# Flat-band limit of a capacitance profile: solution key

## Question

A model n-type 4H-SiC MOS capacitor at 300 K has uniform, fully ionised doping $N$ = 10¹⁶ cm⁻³ and an oxide of thickness $t_{ox}$ = 50 nm. The assumed relative permittivities are 10 for the semiconductor and 3.9 for the oxide. Electrons are non-degenerate and follow the bias; minority carriers, interface traps and gate depletion are absent.

The apparent doping is defined by

$$N_{app}=\frac{2}{q\varepsilon_s\,d(C^{-2})/dV},\qquad V=V_{FB}-V_G .$$

Find (a) the apparent depth at flat band and (b) $N_{app}/N$ as a function of band bending, with its flat-band limit.

**Conventions.** Capacitances and charges are per unit area, and $\varepsilon_s$, $\varepsilon_{ox}$ are absolute permittivities. The depth $x$ runs from the oxide interface into the semiconductor. The band bending $\psi$ at the interface is positive in depletion, $u=q\psi/kT$, and $L=\sqrt{\varepsilon_s kT/(q^2N)}$ is the Debye length. The flat-band value is the limit $u\to0^+$.

## Wrong attempt at (a)

**This attempt is wrong.** Let $v(x)$ be the local band bending in units of $kT/q$. Near flat band, Poisson's equation becomes $v''=v/L^2$, so $v=u\,e^{-x/L}$. The semiconductor charge is $Q=qNLu$, and its capacitance is $C_s=dQ/d\psi=\varepsilon_s/L$. With $C_{ox}=\varepsilon_{ox}/t_{ox}$ in series,

$$\frac1C=\frac1{C_{ox}}+\frac{L}{\varepsilon_s}.$$

The attempt then converts the measured capacitance to a depth:

$$w=\frac{\varepsilon_s}{C}=L+\frac{\varepsilon_s}{\varepsilon_{ox}}t_{ox}.$$

Its answer is $w$ = 166 nm.

## Symptom

Doubling the oxide thickness would change this answer to 294 nm, although the semiconductor at flat band is unchanged.

The charge distribution gives a second check. Integrating Poisson's equation twice gives $\psi=\varepsilon_s^{-1}\int_0^\infty x\rho\,dx$. For a small change from flat band, $\varepsilon_s/C_s$ is therefore the centroid of the added charge. That charge is proportional to $e^{-x/L}$, so its centroid is

$$\frac{\int_0^\infty x e^{-x/L}dx}{\int_0^\infty e^{-x/L}dx}=L,$$

which is 37.8 nm.

## Faulty line

The fault is $w=\varepsilon_s/C$. The measured $C$ includes the voltage drop across the oxide. The semiconductor depth requires $C_s$:

$$w=\frac{\varepsilon_s}{C_s}=\varepsilon_s\left(\frac1C-\frac1{C_{ox}}\right).$$

## Mended derivation

**Charge.** At any band bending the electron density is $Ne^{-v}$, so

$$v''=\frac{1-e^{-v}}{L^2}.$$

Multiply by $v'$ and integrate from the neutral bulk, where $v=v'=0$. With

$$g=1-e^{-u},\qquad h=e^{-u}+u-1,$$

the field at the interface gives

$$Q=qNL\sqrt{2h}.$$

**Depth.** Since $dh/du=g$ and $qNL=\varepsilon_s kT/(qL)$,

$$C_s=\frac{dQ}{d\psi}=\frac{\varepsilon_s}{L}\frac{g}{\sqrt{2h}},\qquad w=L\frac{\sqrt{2h}}{g}.$$

As $u\to0^+$, $h\to u^2/2$ and $g\to u$ to leading order, so $w\to L$.

**Apparent doping.** The bias is $V=\psi+Q/C_{ox}$, and $C=dQ/dV$. Because $C_{ox}$ is constant,

$$\frac{d(C^{-2})}{dV}=2\frac{d(C^{-1})}{dQ}=2\frac{d(C_s^{-1})}{dQ}=\frac{2}{\varepsilon_s}\frac{dw}{dQ}.$$

Hence $N_{app}=(dQ/du)/(q\,dw/du)$. The two derivatives are

$$\frac{dQ}{du}=qNL\frac{g}{\sqrt{2h}},\qquad \frac{dw}{du}=L\frac{g^2-2he^{-u}}{g^2\sqrt{2h}},$$

and their ratio gives

$$\boxed{\frac{N_{app}}{N}=\frac{g^3}{g^2-2he^{-u}}}$$

**Flat-band limit.** Through third order, $g^2=u^2-u^3$ and $2he^{-u}=u^2-\tfrac43u^3$. The denominator is $u^3/3$ and the numerator is $u^3$, so $N_{app}/N\to3$.

Band bending $u$ is the only variable in the boxed formula, which is plotted here for depletion; no other parameter has to be fixed. The ratio falls from its flat-band limit of 3 towards 1, and at $u=3$ it is still 1.23.

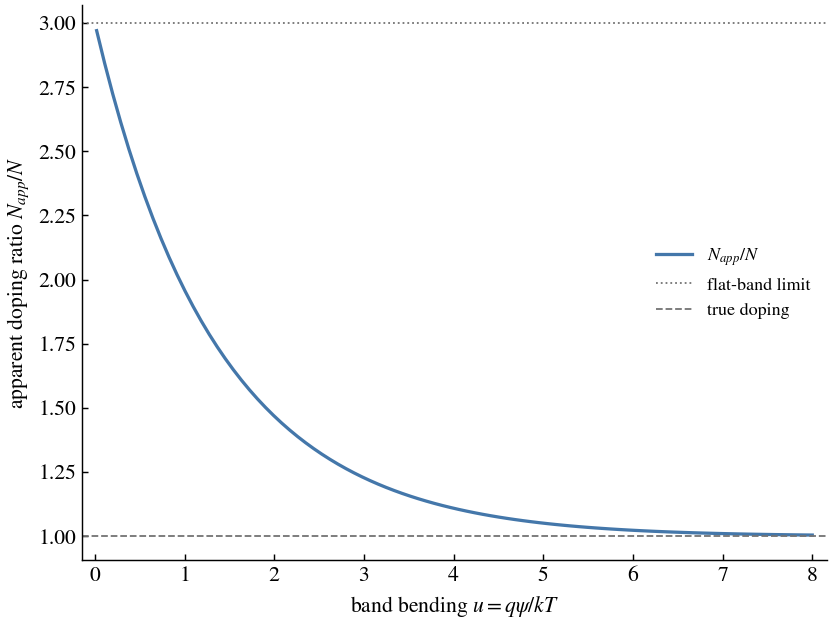

**Answers.** (a) $w=L$ = 37.8 nm. (b) The boxed formula, with limit 3; the apparent doping at flat band is 3.00 × 10¹⁶ cm⁻³.

## Size of the error

The slip adds the same length at every bias:

$$\Delta w=\frac{\varepsilon_s}{\varepsilon_{ox}}t_{ox},$$

here 128 nm. It leaves $N_{app}$ unchanged, because the constant $1/C_{ox}$ drops out of $d(C^{-1})/dQ$.

| $u$ | $N_{app}/N$ | Correct $w$ (nm) | Wrong $w$ (nm) | $\Delta w/w$ |
|---|---|---|---|---|
| → 0 | 3 | 37.8 | 166 | 3.39 |
| 1 | 1.96 | 51.3 | 179 | 2.50 |
| 3 | 1.23 | 80.5 | 209 | 1.59 |
| 6 | 1.02 | 120 | 248 | 1.07 |

The derivative of $g^2-2he^{-u}$ is $2he^{-u}$, which is positive for $u>0$. The expression starts from zero, so it is positive too, and $w$ increases with $u$. The relative depth error is therefore greatest in the flat-band limit. Correcting the depth removes this error but leaves the factor of 3 in the apparent doping, which comes from the electron distribution.